APPENDIX: SPIN-CONSTRAINED UNRESTRICTED HARTREE-FOCK

A1. Premises and notation

The basis is finite and real, with positive definite overlap matrix S. A determinant has Na orbitals of spin up (label a) and Nb of spin down (label b), with Na ≥ Nb, both fixed. All orbital coefficients are real, and ħ = 1 in spin operators. With the occupied orbitals of spin σ as the columns of Cσ, and ᵀ denoting the transpose,

  CσᵀSCσ = 1,  Pσ = CσCσᵀ.  (1)

Let h be the one-electron matrix and (μν|κτ) the two-electron integrals in charge-cloud order. Define

  J[D]_μν = Σ_κτ (μν|κτ) D_κτ,  K[D]_μν = Σ_κτ (μκ|τν) D_κτ.

With P = Pa + Pb, the energy of the determinant is

  E = Tr(hP) + ½ Tr(P J[P]) − ½ Tr(Pa K[Pa]) − ½ Tr(Pb K[Pb]).  (2)

The quadratic terms are symmetric bilinear forms, so differentiation cancels each factor ½:

  dE = Tr(Fa dPa) + Tr(Fb dPb),  Fσ = h + J[P] − K[Pσ].  (3)

The task is to minimise

  L = E + λs,  s = ⟨Ŝ²⟩,  λ ≥ 0.  (4)

At λ = 0 this is ordinary UHF.

A2. The spin expectation value

Write M = (Na − Nb)/2, the eigenvalue of Ŝz. From Ŝ² = Ŝ₋Ŝ₊ + Ŝz² + Ŝz,

  s = M(M + 1) + ‖Ŝ₊Φ‖².

Complete both occupied sets to orthonormal bases of the orbital space, and let O_ij be the overlap of spatial orbital i of set a with orbital j of set b. Then Ŝ₊ = Σ_ij O_ij a†_i b_j. A term survives on Φ if j is occupied in set b and i is empty in set a. Different surviving pairs (i, j) give orthonormal determinants, hence

  ‖Ŝ₊Φ‖² = Σ(i empty, j occupied) O_ij².

For each j, completeness of set a gives Σ_i O_ij² = 1 over all i. Subtracting the occupied part leaves Nb − Σ(i, j occupied) O_ij². By (1) this last sum is Tr(PaSPbS), and therefore

  s = M(M + 1) + Nb − Tr(PaSPbS).  (5)

Since ‖Ŝ₊Φ‖² ≥ 0, the smallest possible value is s_min = M(M + 1). It is reached when every occupied b orbital lies in the span of the occupied a orbitals. These are the restricted determinants, closed-shell if Na = Nb.

A3. Effective Fock matrices

Varying (5) and using the cyclic property of the trace,

  ds = −Tr(SPbS dPa) − Tr(SPaS dPb).

Together with (3) this gives

  dL = Tr(Ga dPa) + Tr(Gb dPb),
  Ga = Fa − λSPbS,  Gb = Fb − λSPaS.  (6)

The variations must preserve (1). Rotations among occupied orbitals leave Pσ unchanged, so what remains is mixing with empty orbitals v. To first order c_i → c_i + Σ_v κ_vi c_v, with free real κ_vi, and

  dPσ = Σ_vi κ_vi (c_v c_iᵀ + c_i c_vᵀ).

Because Gσ is symmetric, the contribution to dL is 2 Σ_vi κ_vi c_vᵀGσc_i. It vanishes for all κ if and only if c_vᵀGσc_i = 0 for every empty-occupied pair. Gσ then has no element between the two spaces, and rotations within each space, which do not alter Pσ, diagonalise the remaining blocks:

  Gσ c_p = ε_p S c_p,  σ = a, b.  (7)

Equations (6) and (7) are the spin-constrained UHF equations. They are solved self-consistently, since Ga and Gb depend on both density matrices.

A4. Meaning of the multiplier

Take a differentiable family of stationary solutions labelled by λ. Its tangent dPσ/dλ is an allowed variation, so stationarity of L at fixed λ gives

  dE/dλ + λ ds/dλ = 0.

Wherever ds/dλ ≠ 0, division yields

  dE/ds = −λ.  (8)

Where s does not change with λ, (8) does not follow.

A5. The restricted limit

The allowed pairs (Pa, Pb) form a closed and bounded set on which E and s are continuous, so L has a minimum for each λ. Let E_λ and s_λ belong to a minimiser, E_0 to the UHF minimum, and E_R to the lowest restricted determinant. Using that determinant as a trial state,

  E_λ + λs_λ ≤ E_R + λs_min.

Since E_λ ≥ E_0, for λ > 0

  0 ≤ s_λ − s_min ≤ (E_R − E_0)/λ.  (9)

The right side tends to zero as λ → ∞. The trial inequality and s_λ ≥ s_min also give E_λ ≤ E_R. Any limit point of the minimisers thus has s = s_min and energy at most E_R. It is a restricted determinant, so its energy is also at least E_R, and the two are equal. Large λ therefore leads to the restricted minimum.

A6. The Hubbard dimer

As a model of a semiconductor double quantum dot, take two sites with one orthonormal orbital each, hopping element −t, on-site repulsion U, zero site energies, and Na = Nb = 1, with t > 0 and U > 0. Here S = 1, and the nonzero two-electron integrals are (11|11) = (22|22) = U.

Let the occupied orbitals be (cos θa, sin θa) and (cos θb, sin θb). Equation (2) becomes

  E = −t(sin 2θa + sin 2θb) + (U/2)(1 + cos 2θa cos 2θb).

Set θa = π/4 + (m + d)/2 and θb = π/4 + (m − d)/2. Then

  sin 2θa + sin 2θb = 2 cos m cos d,
  cos 2θa cos 2θb = sin(m + d) sin(m − d) = sin²m − sin²d.

The overlap of the two orbitals is cos(θa − θb) = cos d, so (5) gives s = 1 − cos²d. Collecting terms,

  L = λ + (U/2) sin²m − 2t cos m cos d + (U/2 − λ) cos²d.  (10)

At fixed d, the second term is at least 0 and the third at least −2t|cos d|. Both bounds are reached together at cos m = ±1, with the sign that makes cos m cos d ≥ 0. Up to orbital signs this is m = 0 with T = cos d ≥ 0. The minimum over all real orbitals is therefore found from

  E = −2tT + UT²/2,  s = 1 − T²,
  L(T) = λ − 2tT + (U/2 − λ)T²,  0 ≤ T ≤ 1,  (11)
  L′(T) = −2t + (U − 2λ)T.

If U − 2λ > 2t, L′ vanishes inside the interval and L″ = U − 2λ is positive, so the minimum is at

  T = 2t/(U − 2λ).  (12)

If U − 2λ ≤ 2t, then L′(T) < 0 for 0 ≤ T < 1, and the minimum is at T = 1. For U > 2t the solution thus becomes restricted at the finite value

  λc = U/2 − t.  (13)

The effective Fock matrix confirms this. At m = 0 write the orbitals as a = (x, y) and b = (y, x), with 2xy = T. Equation (6) gives

  Ga = [[(U − λ)y², −t − λxy], [−t − λxy, (U − λ)x²]],
  Ga a = [(U − 2λ)xy − t] b = ½L′(T) b.

On the branch (12) the right side is zero, so a is an eigenvector with eigenvalue 0. The trace of Ga gives the other eigenvalue, U − λ, which is positive for 0 ≤ λ < λc. The occupied orbital is the lower one. At T = 1 the two orbitals coincide, and a is again an eigenvector. Exchanging the sites gives the same result for Gb.

Eliminating T from (11) gives E(s) = −2t√(1 − s) + U(1 − s)/2, with slope

  dE/ds = t/√(1 − s) − U/2.  (14)

Inserting √(1 − s) = T from (12) turns this into −λ, in agreement with (8). As s → 0 from above the slope tends to −λc. For λ > λc both s and E stay constant, and λ is no longer a slope.

A7. Numerical illustration: U = 6t

Equation (13) gives λc = 2.00t. The first three rows below use (12), the last two have T = 1, and E and s follow from (11).

  λ/t | T | ⟨Ŝ²⟩ | E/t
  0 (UHF) | 0.333 | 0.889 | -0.333
  1 | 0.500 | 0.750 | -0.250
  1.75 | 0.800 | 0.360 | 0.320
  2.00 (λc) | 1.000 | 0 | 1.000
  3 | 1.000 | 0 | 1.000

Removing the whole spin contamination of the UHF solution, 0.889, raises the energy by 1.333t. By (8) the same rise is the integral of λ = U/2 − t/√(1 − s) over s from 0 to the UHF value, which gives 1.333t.

How does the dimer pass from the UHF solution to the restricted one as λ grows? The plot shows ⟨Ŝ²⟩ and E/t at the minimum of L against λ/t, with U = 6t held fixed. The spin contamination falls and the energy rises, both ever more steeply, until they stop with a kink at λc = 2.00t and stay constant beyond it.

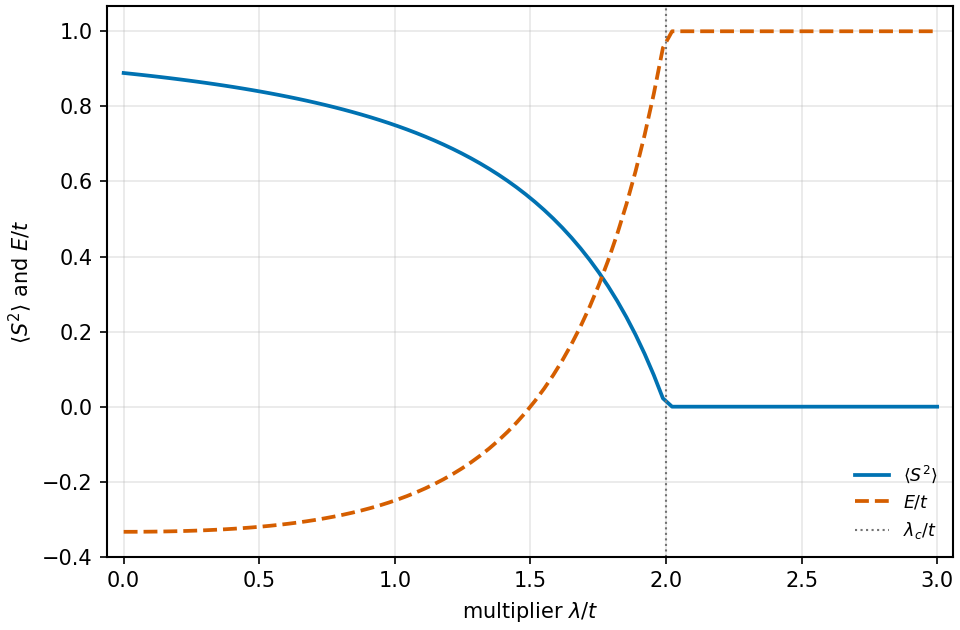

